\section*{Where do $f_0(1-f_0)$ and $\tau=f_0/(c_n n_s)$ come from in the admittance of a single interface trap level?}

\subsection*{Question}

I am modelling the interface between n-type silicon and its gate dielectric at 300~K. At my bias point a single trap level lies 0.1~eV below the Fermi level. For the rest I use assumed values: an areal trap density $N_t$ of 10¹¹~cm$^{-2}$, a capture coefficient $c_n$ of 10⁻⁸~cm$^3$/s and an electron density $n_s$ at the silicon surface of 10¹⁴~cm$^{-3}$. The traps exchange electrons with the conduction band and with nothing else.

The result I want to understand is
\begin{equation}
\frac{G_p}{\omega}=C_{it}\,\frac{\omega\tau}{1+\omega^2\tau^2},\qquad
C_{it}=\frac{q^2N_t f_0(1-f_0)}{kT},\qquad
\tau=\frac{f_0}{c_n n_s},
\label{eq:claim}
\end{equation}
where $f_0$ is the equilibrium occupancy of the level. Two things puzzle me. The level is nearly full, so what is left to respond? And an empty trap captures at the rate $c_n n_s$, so why is the time constant not $1/(c_n n_s)$?

Could someone derive this in two ways that do not lean on the same steps, and say what each one assumes?

\subsection*{Answer}

Equation \eqref{eq:claim} is correct. In short, the factor $f_0(1-f_0)$ is the variance of the occupancy of one trap, and $1/\tau$ is the sum of the capture rate and the emission rate. The first derivation linearises the rate equation under a sinusoidal drive. The second never drives the rates: it takes equilibrium statistics, follows the decay after a step, and transforms to frequency.

\subsubsection*{Conventions}

The elementary charge is $q>0$, and $k$ is the Boltzmann constant. All admittances are per unit area. Small signals vary as $e^{i\omega t}$, so a capacitance $C$ has the admittance $i\omega C$. The surface potential $\psi_s$ is the potential of the interface relative to the neutral silicon bulk, and its small change is $\delta\psi$. Raising $\psi_s$ by $\delta\psi$ lowers the energy of an electron at the interface by $q\,\delta\psi$ relative to the bulk Fermi level $E_F$.

The trap level $E_t$ is defined as the position of $E_F$ at which the trap is half full, so that any degeneracy ratio is contained in it. With $\Delta E=E_F-E_t$ at the bias point,
\begin{equation}
f_0=\frac{1}{1+e^{-\Delta E/kT}} .
\label{eq:fermi}
\end{equation}

The trapped electrons carry the charge $-qN_tf$ per unit area. When $f$ rises, electrons flow from the bulk to the interface, which is a conventional current from the interface to the bulk. The trap current and the trap admittance are therefore
\begin{equation}
j=qN_t\frac{df}{dt},\qquad
Y_{it}(\omega)=\frac{\delta j}{\delta\psi}=i\omega\,qN_t\,\frac{\delta f}{\delta\psi}.
\label{eq:ydef}
\end{equation}
The parallel conductance is $G_p=\mathrm{Re}\,Y_{it}$. The space-charge capacitance of the silicon sees the same $\delta\psi$, so it stands in parallel with $Y_{it}$. Being a pure capacitance, it adds nothing to $G_p$.

\subsubsection*{Derivation 1: the rate equation under a sinusoidal drive}

\textbf{Rates.} An empty trap captures an electron at the rate $c_n n$, where $n$ is the momentary electron density at the surface. A full trap emits at the rate $e_n$. Hence
\begin{equation}
\frac{df}{dt}=c_n n\,(1-f)-e_n f .
\label{eq:rate}
\end{equation}
The trap sits in the interface plane, so its level and the band edge there move together when $\psi_s$ changes. Their separation stays fixed, and $e_n$ is taken as constant for that reason.

\textbf{Equilibrium.} With $n=n_s$ and $f=f_0$ the right-hand side vanishes, which fixes the emission rate:
\begin{equation}
e_n=c_n n_s\,\frac{1-f_0}{f_0}.
\label{eq:balance}
\end{equation}
The sum of the two rates follows at once:
\begin{equation}
c_n n_s+e_n=c_n n_s\left(1+\frac{1-f_0}{f_0}\right)=\frac{c_n n_s}{f_0}.
\label{eq:sum}
\end{equation}

\textbf{Drive.} The surface electrons obey Boltzmann statistics and stay in equilibrium with the bulk during the cycle. Then $n=n_s e^{q\delta\psi/kT}$, and to first order
\begin{equation}
\delta n=n_s\,\frac{q\,\delta\psi}{kT}.
\label{eq:dn}
\end{equation}

\textbf{Linearisation.} Put $n=n_s+\delta n$ and $f=f_0+\delta f$ into \eqref{eq:rate}, cancel the equilibrium terms, and drop the product $\delta n\,\delta f$, which is of second order:
\begin{equation}
i\omega\,\delta f=c_n(1-f_0)\,\delta n-(c_n n_s+e_n)\,\delta f .
\label{eq:lin}
\end{equation}
Insert \eqref{eq:sum} and \eqref{eq:dn}, and collect $\delta f$ on the left:
\begin{equation}
\left(i\omega+\frac{c_n n_s}{f_0}\right)\delta f
=c_n n_s(1-f_0)\,\frac{q\,\delta\psi}{kT}.
\end{equation}
Multiplication by $f_0/(c_n n_s)$ gives
\begin{equation}
\delta f=\frac{f_0(1-f_0)}{1+i\omega\tau}\,\frac{q\,\delta\psi}{kT},
\qquad \tau=\frac{f_0}{c_n n_s}.
\label{eq:df}
\end{equation}

\textbf{Admittance.} With \eqref{eq:ydef},
\begin{equation}
Y_{it}=\frac{i\omega C_{it}}{1+i\omega\tau},\qquad
C_{it}=\frac{q^2N_tf_0(1-f_0)}{kT}.
\label{eq:y}
\end{equation}
This is the admittance of a capacitance $C_{it}$ in series with a resistance $\tau/C_{it}$. Multiplying numerator and denominator by $1-i\omega\tau$ separates the parts:
\begin{equation}
Y_{it}=\frac{\omega^2\tau\,C_{it}}{1+\omega^2\tau^2}
+i\omega\,\frac{C_{it}}{1+\omega^2\tau^2}.
\label{eq:parts}
\end{equation}
The real part divided by $\omega$ is the first formula in \eqref{eq:claim}.

\textbf{Peak.} Write $x=\omega\tau$. Then
\begin{equation}
\frac12-\frac{x}{1+x^2}=\frac{(1-x)^2}{2(1+x^2)}\ge 0,
\end{equation}
with equality at $x=1$ and nowhere else. So $G_p/\omega$ has a single maximum, of height $C_{it}/2$, at $\omega\tau=1$.

\subsubsection*{Derivation 2: equilibrium fluctuations and a released step}

Here the potential is held at a slightly shifted value for a long time and then released. Before the release the traps are in equilibrium, so statistical mechanics gives their state. After it they evolve with the rates of the bias point, which are constants.

\textbf{State before the release.} Let $s=1$ for a full trap and $s=0$ for an empty one, with probabilities $P_0(1)=f_0$ and $P_0(0)=1-f_0$ at the bias point. An extra potential $v$ multiplies the statistical weight of the full state by $e^{qv/kT}$. After normalisation, to first order in $v$,
\begin{equation}
P_v(s)=P_0(s)\left[1+\frac{qv}{kT}\,(s-f_0)\right].
\label{eq:pv}
\end{equation}
The two probabilities still add to 1, because the mean of $s-f_0$ in the unshifted state is zero.

\textbf{Evolution after the release.} Let $a=c_n n_s$ be the capture rate and $e$ the emission rate at the bias point. The probabilities $(p_0,p_1)$ of the empty and the full state obey
\begin{equation}
\frac{d}{dt}\begin{pmatrix}p_0\\p_1\end{pmatrix}
=K\begin{pmatrix}p_0\\p_1\end{pmatrix},\qquad
K=\begin{pmatrix}-a&e\\a&-e\end{pmatrix}.
\end{equation}
Direct multiplication gives $K^2=-(a+e)K$. The exponential series then sums to
\begin{equation}
e^{Kt}=1+K\,\frac{1-e^{-t/\tau}}{a+e},\qquad \frac1\tau=a+e .
\label{eq:exp}
\end{equation}
For $t\to\infty$ the probability of the full state tends to $a/(a+e)$, which must equal $f_0$. Therefore $\tau=f_0/a=f_0/(c_n n_s)$.

Let $W_s(t)$ be the probability that a trap is full at time $t$ if it was in state $s$ at time 0. The lower row of \eqref{eq:exp} gives
\begin{equation}
W_1=f_0+(1-f_0)e^{-t/\tau},\qquad W_0=f_0-f_0e^{-t/\tau}.
\label{eq:w}
\end{equation}

\textbf{Decay of the mean occupancy.} Average $W_s$ over the initial state \eqref{eq:pv}. The unshifted part gives $f_0$, and the part proportional to $v$ gives
\begin{align}
\delta f(t)&=\frac{qv}{kT}\left[f_0(1-f_0)W_1-(1-f_0)f_0W_0\right]\nonumber\\
&=\frac{qv}{kT}\,f_0(1-f_0)\,e^{-t/\tau}.
\label{eq:decay}
\end{align}
Apart from the factor $qv/kT$, this is the equilibrium correlation function of the occupancy. At $t=0$ it reduces to the variance $f_0(1-f_0)$.

\textbf{From the step to any signal.} For a small signal the response is linear, causal and independent of the choice of time origin, so
\begin{equation}
\delta f(t)=\int_0^\infty \varphi(u)\,\delta\psi(t-u)\,du .
\label{eq:conv}
\end{equation}
For the released step, $\delta\psi(t-u)$ equals $v$ when $u>t$ and zero when $u<t$. Hence $\delta f(t)=v\int_t^\infty\varphi(u)\,du$. Differentiating this and comparing with \eqref{eq:decay},
\begin{equation}
\varphi(u)=\frac{q}{kT}\,f_0(1-f_0)\,\frac{e^{-u/\tau}}{\tau}.
\label{eq:phi}
\end{equation}
The integral of this $\varphi$ over all $u>0$ equals the static response before the release, so there is no additional instantaneous term at $u=0$.

\textbf{Admittance.} For $\delta\psi\propto e^{i\omega t}$, equations \eqref{eq:ydef} and \eqref{eq:conv} give
\begin{equation}
Y_{it}=i\omega\,qN_t\int_0^\infty\varphi(u)\,e^{-i\omega u}\,du .
\end{equation}
The real part comes from the sine in $e^{-i\omega u}=\cos\omega u-i\sin\omega u$:
\begin{equation}
\frac{G_p}{\omega}=qN_t\int_0^\infty\varphi(u)\sin\omega u\,du
=\frac{C_{it}}{\tau}\int_0^\infty e^{-u/\tau}\sin\omega u\,du ,
\end{equation}
with $C_{it}=q^2N_tf_0(1-f_0)/kT$ as before. The last integral is $\omega\tau^2/(1+\omega^2\tau^2)$, so
\begin{equation}
\frac{G_p}{\omega}=C_{it}\,\frac{\omega\tau}{1+\omega^2\tau^2}
=\frac{C_{it}}{\omega\tau+1/(\omega\tau)} .
\end{equation}
A positive number and its reciprocal add up to at least 2, with equality when the number is 1. The maximum is again $C_{it}/2$ at $\omega\tau=1$.

\subsubsection*{Your two puzzles, with your numbers}

\textbf{What is left to respond?} For your level \eqref{eq:fermi} gives $f_0={}$0.980, so the empty fraction is 0.0205. By \eqref{eq:rate}, a rise of the occupancy needs empty traps that can capture, and a fall needs full traps that can emit; $f_0(1-f_0)$ contains both fractions. This product is largest, at $1/4$, when the level coincides with $E_F$. Yours is 0.0802 times that maximum. The trap capacitance of the model is $C_{it}={}$12.4~nF/cm$^2$.

\textbf{Why not $1/(c_n n_s)$?} A disturbance of the occupancy decays through both processes. If too many traps are full, there is more emission and less capture, and the two rates add in \eqref{eq:sum}. Here capture runs at 1.00 × 10⁶~s$^{-1}$ per empty trap and emission at 2.09 × 10⁴~s$^{-1}$ per full trap. The time constant is $\tau={}$980~ns, compared with 1000~ns for $1/(c_n n_s)$. The two lie close together because your level is nearly full. For a level at $E_F$ with the same $c_n n_s$, $f_0=1/2$ and $\tau$ is half of $1/(c_n n_s)$.

$\Delta E$ is varied in the figure by moving the trap level, at a fixed temperature of 300 K and a fixed capture rate $c_n n_s$ of 1.00 × 10⁶ s$^{-1}$; the curves show $f_0(1-f_0)$ relative to its maximum and $\tau$ relative to $1/(c_n n_s)$. The first is largest at $\Delta E=0$ and falls off on both sides, while the second rises through $1/2$ there and approaches 1 as the level fills. At your level, marked by the vertical line, little of the maximum response is left, and $\tau$ is already close to $1/(c_n n_s)$.

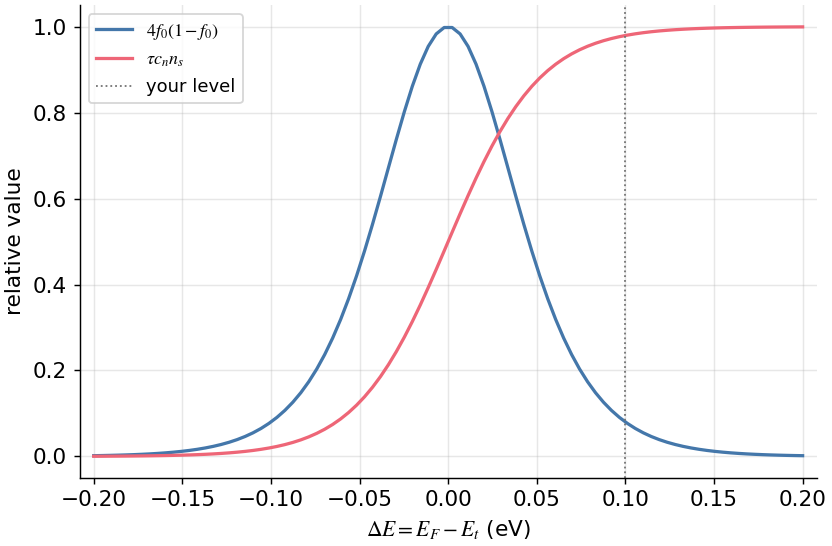

The peak lies at the frequency $\omega/2\pi=1/(2\pi\tau)$. The table gives the two parts of \eqref{eq:parts} there and a factor of 10 to either side.

\begin{center}
\begin{tabular}{cccc}
\hline
$\omega\tau$ & $\omega/2\pi$ (kHz) & $G_p/\omega$ (nF/cm$^2$) & $\mathrm{Im}\,Y_{it}/\omega$ (nF/cm$^2$)\\
\hline
$1/10$ & 16.2 & 1.23 & 12.3\\
1 & 162 & 6.21 & 6.21\\
10 & 1620 & 1.23 & 0.123\\
\hline
\end{tabular}
\end{center}

The first and last entries for $G_p/\omega$ agree because $x/(1+x^2)$ is unchanged when $x$ is replaced by $1/x$. The capacitances rest on your assumed $N_t$, and the frequencies on your assumed $c_n$ and $n_s$.

\subsubsection*{What each route assumes}

\textbf{Both routes} use these premises:
\begin{itemize}
\item All traps have the same level and the same capture coefficient, and all see the same $\psi_s$.
\item At a given $\psi_s$ each trap changes its state independently of the others.
\item Electrons are exchanged with the conduction band alone.
\item The surface electrons follow $\psi_s$ without delay and remain in equilibrium with the bulk.
\item The signal is small, $q|\delta\psi|\ll kT$, so that first order suffices.
\end{itemize}

\textbf{Derivation 1} also needs to know how each rate changes with the potential. It takes capture proportional to a Boltzmann density $n$, and emission independent of $\psi_s$.

\textbf{Derivation 2} does not need that information. It uses the values of the two rates at the bias point, the equilibrium distribution at a slightly shifted potential, and the linear, causal form \eqref{eq:conv}.

The difference can be tested inside the first method. Suppose the potential acts on both rates, with a share $\lambda$ going to capture:
\begin{equation}
a\to a\,e^{\lambda q\delta\psi/kT},\qquad
e\to e\,e^{-(1-\lambda)q\delta\psi/kT}.
\end{equation}
The ratio of the rates still changes by $e^{q\delta\psi/kT}$, as the equilibrium occupancy demands. The driving term of the linearised equation becomes
\begin{equation}
\left[\lambda a(1-f_0)+(1-\lambda)e f_0\right]\frac{q\,\delta\psi}{kT}
=a(1-f_0)\,\frac{q\,\delta\psi}{kT},
\end{equation}
because $ef_0=a(1-f_0)$ in equilibrium. The share $\lambda$ drops out, and \eqref{eq:df} is unchanged. Derivation 1 is the case $\lambda=1$. Its particular choice of rates is therefore sufficient for the result but not necessary. What the result needs is the balance between capture and emission, and that is what the second derivation builds on.